# A wrong minimum for two yes/no measurements on the benzene ring

**Lecturer:** Your answer is wrong, and we shall find the line responsible. Set up the problem first.

**Student:** One electron is in a pure state on the six-site Hückel ring of benzene. The site orbitals $|a_n\rangle$, $n=0,\dots,5$, are orthonormal, and equal hopping between neighbours gives the Bloch eigenstates

$$|b_k\rangle=\frac1{\sqrt6}\sum_{n=0}^{5}e^{2\pi ikn/6}|a_n\rangle,\qquad k=0,\dots,5.$$

Entropies are in nats: $H_\alpha=\ln\big(\sum_i p_i^\alpha\big)/(1-\alpha)$, with Shannon limit $H$ as $\alpha\to1$. For two outcomes, $H$ is $h(p)=-p\ln p-(1-p)\ln(1-p)$.

I ask "on site 0?" of some copies and "in Bloch state 0?" of others, restricting the state to the plane spanned by $|a_0\rangle$ and $|b_0\rangle$. That is a qubit with bases $A=\{|a_0\rangle,|u\rangle\}$ and $B=\{|b_0\rangle,|v\rangle\}$, where

$$|u\rangle=\frac1{\sqrt5}\sum_{n=1}^5|a_n\rangle,\qquad |v\rangle=\frac1{\sqrt5}\sum_{k=1}^5|b_k\rangle .$$

The overlaps are $\langle a_0|b_0\rangle=-\langle u|v\rangle=1/\sqrt6$ and $\langle a_0|v\rangle=\langle u|b_0\rangle=\sqrt{5/6}$. I want the minimum of $S=H(A)+H(B)$.

## The wrong attempt

**Student:** I argued as follows.

1. The Maassen–Uffink relation gives $S\ge-2\ln c$, with $c$ the largest overlap modulus.
2. Here $c=\sqrt{5/6}$, so $S\ge\ln(6/5)$.
3. A basis state attains the bound for coinciding qubit bases ($S=0$) and for unbiased ones ($S=\ln2$), so some state attains it at every angle.
4. Hence $S_{\min}=\ln(6/5)$, or 0.182 nats. **(Wrong.)**

## The symptom

**Lecturer:** Which state attains it? The site state $|a_0\rangle$ gives $h(1/6)$, or 0.451 nats.

**Student:** Some complex superposition might get there.

**Lecturer:** None does. Represent the state, $|a_0\rangle$ and $|v\rangle$ by unit vectors $\mathbf r$, $\mathbf a$ and $\mathbf b$ on the qubit's sphere. The angle $\gamma$ between $\mathbf a$ and $\mathbf b$ obeys $\cos\gamma=2c^2-1=2/3$. With $x=\mathbf r\cdot\mathbf a$ and $y=\mathbf r\cdot\mathbf b$, the outcome probabilities are $(1\pm x)/2$ and $(1\pm y)/2$. Now

$$h\Big(\frac{1+x}2\Big)=\ln2-\sum_{m=1}^\infty\frac{x^{2m}}{2m(2m-1)}\ge(1-x^2)\ln2,$$

because $x^{2m}\le x^2$ and the coefficients sum to $\ln 2$. Also $x^2+y^2\le1+\cos\gamma$, the largest eigenvalue of $\mathbf a\mathbf a^T+\mathbf b\mathbf b^T$. Every state of the qubit therefore has

$$S\ge(1-\cos\gamma)\ln2=\tfrac13\ln2 .$$

This floor, 0.231 nats, lies above your supposed minimum.

## The faulty line

**Student:** Then is line 1 false?

**Lecturer:** No. For any two orthonormal bases in finite dimension, the unitary matrix of overlaps maps the amplitudes $\xi$ in one basis to the amplitudes $\eta$ in the other. Its norm is 1 from $\ell^2$ to $\ell^2$, and $c$ from $\ell^1$ to $\ell^\infty$. Take $1/2<\alpha<1$ and $1/\alpha+1/\beta=2$, and put $s=1/\alpha-1$. The Riesz–Thorin theorem gives

$$\|\eta\|_{2\beta}\le c^{\,s}\,\|\xi\|_{2\alpha}.$$

Since $\ln\|\xi\|_{2\alpha}=\tfrac s2H_\alpha(A)$ and $\ln\|\eta\|_{2\beta}=-\tfrac s2H_\beta(B)$, taking logarithms and dividing by $s/2>0$ yields

$$H_\alpha(A)+H_\beta(B)\ge-2\ln c .$$

Exchanging the bases covers $\alpha>1$, and $\alpha\to1$ gives line 1.

**Student:** But for the full site and Bloch bases that bound is attained!

**Lecturer:** They are unbiased. In dimension $d$ that means $c=1/\sqrt d$, the bound is $\ln d$, and a basis state gives $0+\ln d$. For the ring this is $\ln6$, or 1.79 nats. Your qubit bases are not unbiased. **Line 3 is the faulty one:** interpolation bounds a norm from above without supplying a state that attains the bound, and equality at two angles proves nothing between them.

## The mended derivation

**Lecturer:** Minimise directly. Let $t_A,t_B\in[0,\pi/2]$ be the angles between $\mathbf r$ and the lines along $\mathbf a$ and $\mathbf b$. Then $S=f(t_A)+f(t_B)$, with

$$f(t)=h\Big(\frac{1+\cos t}2\Big),\qquad f'(t)=\sin t\,\operatorname{artanh}(\cos t).$$

So $f$ increases on this interval. The triangle inequality gives $t_A+t_B\ge\gamma$, with equality on the arc from $\mathbf a$ to $\mathbf b$. It therefore suffices to minimise

$$S(t)=f(t)+f(\gamma-t),\qquad 0\le t\le\gamma .$$

**Student:** Symmetry makes the midpoint stationary, but it could be a maximum.

**Lecturer:** Differentiate further. With $z=\cos t$,

$$f''=z\operatorname{artanh}z-1,\qquad f''''=1+\frac1{1-z^2}-z\operatorname{artanh}z .$$

Comparing power series gives $z\operatorname{artanh}z\le z^2/(1-z^2)$, so $f''''\ge2$ and $f''$ is convex. Using $\cos(\gamma/2)=c$,

$$S''(t)\ge2f''(\gamma/2)=2\,(c\operatorname{artanh}c-1).$$

Here $c\operatorname{artanh}c$ equals 1.41, which exceeds 1. Thus $S(t)$ is convex and the midpoint is the global minimum:

$$\boxed{S_{\min}=2\,h\Big(\frac{1+c}2\Big)}$$

This holds for any two qubit bases with $c\operatorname{artanh}c\ge1$, that is, for $c$ at or above the root near 0.834. In the ring a minimising state is $(|a_0\rangle+|v\rangle)/\sqrt{2(1+c)}$.

## The size of the error

**Student:** How far off was I?

**Lecturer:** With $c$ equal to 0.913, that state answers "on site 0" with probability 0.956 and "in Bloch state 0" with probability 0.0436. Each question carries 0.179 nats, so the minimum is 0.358 nats. Your 0.182 nats is a valid lower bound, but as a minimum it is too low by 0.176 nats, or 49% of the true value.

The plot below follows $S$ from unbiased qubit bases ($c=1/\sqrt2$) to coinciding ones ($c=1$) for a basis state, $h(c^2)$, and for the midpoint state, $2h\big((1+c)/2\big)$, which we proved to be the minimum for $c$ above about 0.834. Your bound $-2\ln c$ meets the basis-state curve at the two ends, the very cases you checked, but everywhere between them it lies below the floor $(1-\cos\gamma)\ln2$, so no state attains it. On the vertical line, benzene's $c$ of 0.913, the distance from your bound up to the midpoint curve is your error of 0.176 nats.

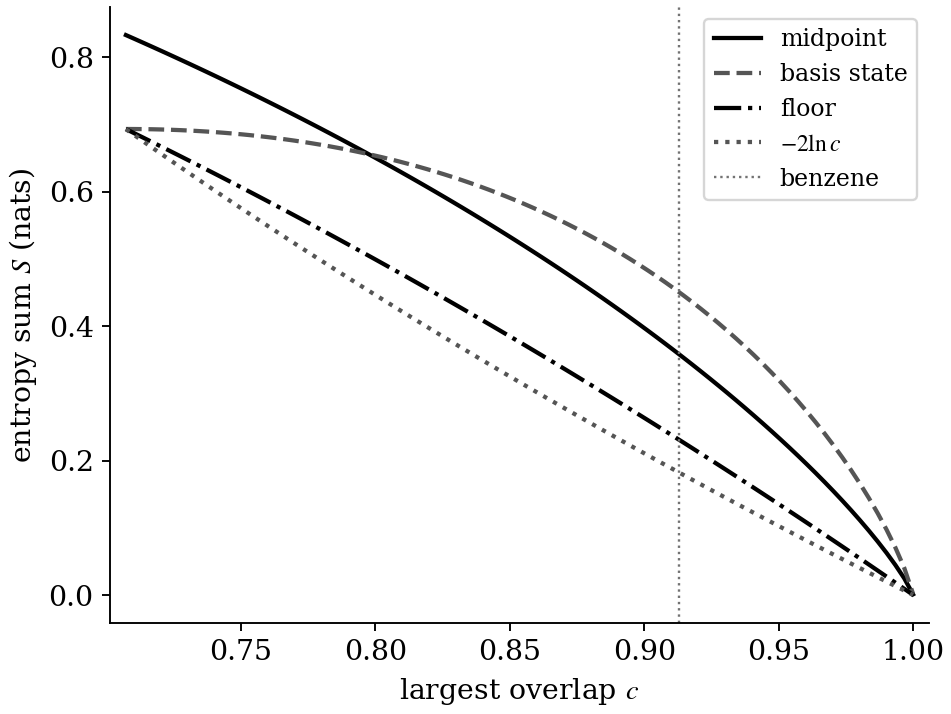

